# Parabolic thickening of a planar precipitate

**Conventions and premises.** A flat precipitate layer lies on a grain boundary at $x=0$ and grows equally into both grains. Its half-thickness is $X(t)$, with $X(0)=0$, so its full thickness is $2X$. All concentrations count solute atoms per volume:

- $c_p$ is the uniform concentration in the precipitate;
- $c_e$ is the concentration in the matrix at the interface, fixed by local equilibrium;
- $c_0$ is the initial concentration of the matrix, and its value far from the layer at all times.

They obey $c_e<c_0<c_p$. The diffusion coefficient $D$ in the matrix is constant, each grain is treated as a half-space, and the mean volume per atom is the same in both phases, so that growth causes no flow of material. The supersaturation is

$$\Omega=\frac{c_0-c_e}{c_p-c_e},\qquad 0<\Omega<1,\qquad 1-\Omega=\frac{c_p-c_0}{c_p-c_e}.$$

The rate constant $a$ is defined by $X=a\sqrt{Dt}$.

## Problem 1. Two forms of the solute balance

(a) Derive the condition that links $dX/dt$ to the concentration gradient at the interface.

(b) Show that the solute missing from the matrix satisfies

$$M(t)\equiv\int_X^\infty (c_0-c)\,dx=(c_p-c_0)X .$$

### Solution

(a) When the interface advances by $dX$, a slice of matrix at concentration $c_e$ becomes precipitate at concentration $c_p$. Per unit area this takes $(c_p-c_e)\,dX$ solute atoms. The precipitate is uniform and carries no diffusion flux, so the atoms come from the matrix. By Fick's first law the matrix delivers $D\,(\partial c/\partial x)_X\,dt$ towards the interface. Hence

$$(c_p-c_e)\frac{dX}{dt}=D\left(\frac{\partial c}{\partial x}\right)_{X}.$$

(b) Differentiate $M$, including its moving lower limit, where $c=c_e$:

$$\frac{dM}{dt}=-(c_0-c_e)\frac{dX}{dt}-\int_X^\infty\frac{\partial c}{\partial t}\,dx .$$

Fick's second law, $\partial c/\partial t=D\,\partial^2c/\partial x^2$, and a vanishing gradient far away turn the last term into $+D(\partial c/\partial x)_X$. By part (a) this equals $(c_p-c_e)\,dX/dt$. Therefore

$$\frac{dM}{dt}=\left[(c_p-c_e)-(c_0-c_e)\right]\frac{dX}{dt}=(c_p-c_0)\frac{dX}{dt}.$$

Both $M$ and $X$ vanish at $t=0$, and integration gives the stated balance.

## Problem 2. The concentration profile

Seek a solution that depends on position and time through $\eta=x/\sqrt{Dt}$ alone, $c=f(\eta)$. Show that the layer then thickens parabolically, and find the profile.

### Solution

The derivatives are

$$\frac{\partial c}{\partial t}=-\frac{\eta}{2t}f'(\eta),\qquad D\frac{\partial^2c}{\partial x^2}=\frac{1}{t}f''(\eta).$$

Fick's second law becomes $f''=-\tfrac12\eta f'$, with the first integral $f'=K\,e^{-\eta^2/4}$. The value rises from $c_e$ at the interface to $c_0$ far away, so $K>0$ and $f$ is strictly increasing. The interface condition $f(X/\sqrt{Dt})=c_e$ can then hold at all times only if $X/\sqrt{Dt}$ is a constant. This constant is $a$, and $X=a\sqrt{Dt}$.

Integrate inwards from infinity, where $f=c_0$:

$$f(\eta)=c_0-K\int_\eta^\infty e^{-s^2/4}\,ds=c_0-K\sqrt{\pi}\,\operatorname{erfc}\!\left(\frac{\eta}{2}\right).$$

The condition $f(a)=c_e$ fixes $K$, and

$$c(x,t)=c_0-(c_0-c_e)\,\frac{\operatorname{erfc}\!\left(x/2\sqrt{Dt}\right)}{\operatorname{erfc}(a/2)},\qquad x\ge X .$$

For $t\to0$ at fixed $x>0$ the numerator vanishes, so the initial condition $c=c_0$ is met.

## Problem 3. The equation for the rate constant

Use the interface balance to relate $a$ to $\Omega$.

### Solution

The derivative of $\operatorname{erfc}(u)$ is $-(2/\sqrt\pi)\,e^{-u^2}$. At $x=a\sqrt{Dt}$ the gradient is therefore

$$\left(\frac{\partial c}{\partial x}\right)_X=\frac{c_0-c_e}{\sqrt{\pi Dt}}\;\frac{e^{-a^2/4}}{\operatorname{erfc}(a/2)} .$$

The interface velocity is $dX/dt=\tfrac{a}{2}\sqrt{D/t}$. Insert both into the balance of Problem 1(a):

$$(c_p-c_e)\,\frac a2\sqrt{\frac Dt}=(c_0-c_e)\sqrt{\frac{D}{\pi t}}\;\frac{e^{-a^2/4}}{\operatorname{erfc}(a/2)} .$$

The time cancels, which confirms that a constant $a$ is consistent. The result is

$$\boxed{\;\Omega=\sqrt{\pi}\,\frac a2\,e^{a^2/4}\operatorname{erfc}\!\left(\frac a2\right)\;}$$

## Problem 4. One root, and its two limits

(a) Show that each $\Omega$ between 0 and 1 gives exactly one positive $a$.

(b) Find $a$ for small $\Omega$ to second order.

(c) Find the behaviour of $a$ as $\Omega\to1$.

### Solution

(a) Write $z=a/2$ and substitute $v=z+s$ in the integral that defines $\operatorname{erfc}(z)$:

$$e^{z^2}\operatorname{erfc}(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-s^2-2zs}\,ds .$$

Multiply by $\sqrt\pi\,z$ and set $u=2zs=as$. Then

$$\Omega=\int_0^\infty e^{-u-u^2/a^2}\,du .$$

For every $u>0$ the integrand increases with $a$. The integral thus rises continuously and strictly from 0 at $a\to0$ to 1 at $a\to\infty$, and it takes each value between them once.

(b) For small $a$, $e^{a^2/4}\operatorname{erfc}(a/2)=1-a/\sqrt\pi+O(a^2)$, so

$$\Omega=\frac{\sqrt\pi}{2}a-\frac{a^2}{2}+O(a^3).$$

Inversion gives

$$a=\frac{2\Omega}{\sqrt\pi}\left(1+\frac{2\Omega}{\pi}\right)+O(\Omega^3).$$

The leading term is the small-supersaturation limit, $a_s=2\Omega/\sqrt\pi$. The first integral in part (a) also shows that $e^{z^2}\operatorname{erfc}(z)<1$ for $z>0$. Hence $\Omega<\sqrt\pi\,a/2$, which means $a>a_s$ for every $\Omega$ between 0 and 1.

(c) For $v>0$, $1-v<e^{-v}<1-v+v^2/2$. With $v=u^2/a^2$ and the integrals $\int_0^\infty u^2e^{-u}du=2$ and $\int_0^\infty u^4e^{-u}du=24$,

$$1-\frac{2}{a^2}<\Omega<1-\frac{2}{a^2}+\frac{12}{a^4}.$$

As $\Omega\to1$, $a$ grows without bound, $a^2(1-\Omega)\to2$, and $a$ approaches $\sqrt{2/(1-\Omega)}$ in ratio.

## Problem 5. Zener's linear gradient

Replace the profile by a straight line that rises from $c_e$ at $X$ to $c_0$ at $X+L$, with $c=c_0$ beyond. Keep both solute balances of Problem 1. Find the rate constant $a_L$ and the length $L$ of the depleted zone.

### Solution

The missing solute is the area of a triangle, $M=\tfrac12(c_0-c_e)L$. The balance $M=(c_p-c_0)X$ gives

$$L=\frac{2(c_p-c_0)}{c_0-c_e}X=\frac{2(1-\Omega)}{\Omega}X .$$

The gradient at the interface is $(c_0-c_e)/L$, so the interface balance reads

$$\frac{dX}{dt}=\frac{D\,\Omega}{L}=\frac{D\,\Omega^2}{2(1-\Omega)X}.$$

With $X(0)=0$ this integrates to $X^2=\Omega^2Dt/(1-\Omega)$. Hence

$$\boxed{\;a_L=\frac{\Omega}{\sqrt{1-\Omega}}\;}\qquad L=2\sqrt{(1-\Omega)Dt}.$$

The linear profile keeps the parabolic law and changes the constant.

## Problem 6. Comparing the constants

(a) Prove that $a_L<a$ for every $\Omega$ between 0 and 1.

(b) Find the limits of $a_L/a$ for $\Omega\to0$ and $\Omega\to1$.

(c) For which $\Omega$ is $a_s$ closer to $a$ than $a_L$ is?

### Solution

(a) Let $g$ be the interface gradient of the error-function profile. Its deficit $c_0-c$ has a second derivative proportional to $+\eta\,e^{-\eta^2/4}$, so it is a convex function of $x$ and lies above its tangent at $X$. That tangent starts at $c_0-c_e$ and reaches zero after a distance $(c_0-c_e)/g$. The deficit is also positive beyond that point. The missing solute therefore exceeds the triangle under the tangent:

$$M>\frac{(c_0-c_e)^2}{2g}\quad\Rightarrow\quad g>\frac{(c_0-c_e)^2}{2(c_p-c_0)X}.$$

Multiply the interface balance by $X$ and insert this bound:

$$X\frac{dX}{dt}=\frac{D\,gX}{c_p-c_e}>\frac{D}{2}\,\frac{\Omega^2}{1-\Omega}=\frac{D}{2}a_L^2 .$$

The left side equals $\tfrac12a^2D$, so $a>a_L$.

(b) For $\Omega\to0$, $a_L\to\Omega$ and $a\to2\Omega/\sqrt\pi$ in ratio, so $a_L/a\to\sqrt\pi/2$, or 0.886. For $\Omega\to1$, Problem 4(c) gives $a_L/a=\Omega/\left(a\sqrt{1-\Omega}\right)\to1/\sqrt2$, or 0.707.

(c) Both $a_s$ and $a_L$ lie below $a$, so the larger of the two is the closer. The condition $2/\sqrt\pi>1/\sqrt{1-\Omega}$ gives $\Omega<1-\pi/4$, or 0.215.

How far does each approximation fall short of $a$ as the supersaturation grows? The plot shows $a_L/a$ and $a_s/a$ against $\Omega$, with $a$ from the equation of Problem 3. Beyond the crossing at $\Omega=1-\pi/4$, $a_s/a$ drops far below $a_L/a$, which declines only slowly over the whole range.

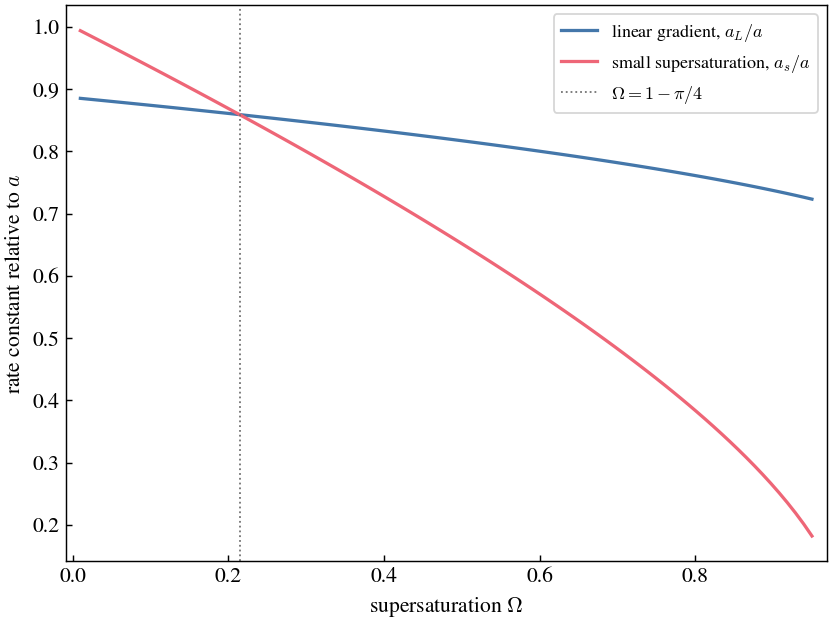

Roots of the equation of Problem 3, with the two approximations:

| $\Omega$ | $a$ | $a_L$ | $a_s$ | $a_L/a$ |
|---|---|---|---|---|
| 0.01 | 0.0114 | 0.0101 | 0.0113 | 0.885 |
| 0.1 | 0.121 | 0.105 | 0.113 | 0.874 |
| 0.5 | 0.866 | 0.707 | 0.564 | 0.817 |
| 0.9 | 3.86 | 2.85 | 1.02 | 0.737 |

## Problem 7. Supersaturation in an aluminium–copper wiring line

A model wiring line consists of Al–4 wt% Cu. A grain boundary crosses it at right angles and carries a continuous layer of θ-Al₂Cu. The line is held just below its solvus temperature, where the matrix in equilibrium with θ is assumed to contain 3.5 wt% Cu. The atomic masses are 26.98 amu for Al and 63.55 amu for Cu. Find $\Omega$.

### Solution

A mass fraction $w$ of copper corresponds to the atom fraction

$$y=\frac{w/m_{\rm Cu}}{w/m_{\rm Cu}+(1-w)/m_{\rm Al}} .$$

This gives $y_0=$ 0.01738 for the alloy and $y_e=$ 0.01516 for the matrix at the interface. The formula Al₂Cu gives $y_p=1/3$. With the same mean volume per atom in both phases, which is a premise of the model, concentrations are proportional to atom fractions:

$$\Omega=\frac{y_0-y_e}{y_p-y_e}.$$

The result is $\Omega=$ 0.00697. It lies below $1-\pi/4$, so by Problem 6(c) the small-supersaturation limit is here closer to $a$ than the linear-gradient constant is.

## Problem 8. Thickness of the θ layer

The diffusion coefficient of copper in the matrix of this line is assumed to be 4 × 10⁻¹⁴ m²/s. The side walls of the line pass no copper, so diffusion runs along the line. The layer starts with zero thickness.

(a) Find the full layer thickness after 60 s from each of the three rate constants.

(b) Find the time to a full thickness of 20 nm from $a$ and from $a_L$.

(c) What length of matrix on each side, lowered uniformly from $c_0$ to $c_e$, would release the solute that has been drawn from the matrix after 60 s?

### Solution

(a) The diffusion length $\sqrt{Dt}$ is 1550 nm. The full thickness is $2a\sqrt{Dt}$:

| Rate constant | Value | Full thickness (nm) |
|---|---|---|
| $a$, root of the equation of Problem 3 | 0.00790 | 24.5 |
| $a_L=\Omega/\sqrt{1-\Omega}$ | 0.00699 | 21.7 |
| $a_s=2\Omega/\sqrt\pi$ | 0.00786 | 24.4 |

The limit $a_s$ falls short of $a$ by less than one percent. The linear gradient gives 0.885 of the thickness that follows from $a$.

(b) For a full thickness $h$, the half-thickness is $h/2$, and

$$t=\frac{h^2}{4a^2D}.$$

The root $a$ gives 40.1 s, and $a_L$ gives 51.1 s. The ratio of the two times is $(a/a_L)^2=$ 1.28. By Problem 6(b) this ratio tends to $4/\pi$, or 1.27, as $\Omega\to0$.

(c) Lowering a length $\ell$ from $c_0$ to $c_e$ releases $(c_0-c_e)\ell$ per unit area. Set this equal to $M=(c_p-c_0)X$:

$$\ell=\frac{c_p-c_0}{c_0-c_e}X=\frac{1-\Omega}{\Omega}X .$$

With $X$ from the root $a$, $\ell$ is 1740 nm, while $X$ itself is 12.2 nm. The thin layer thus draws on a much longer stretch of matrix, because the small excess $c_0-c_e$ must supply the large difference $c_p-c_0$.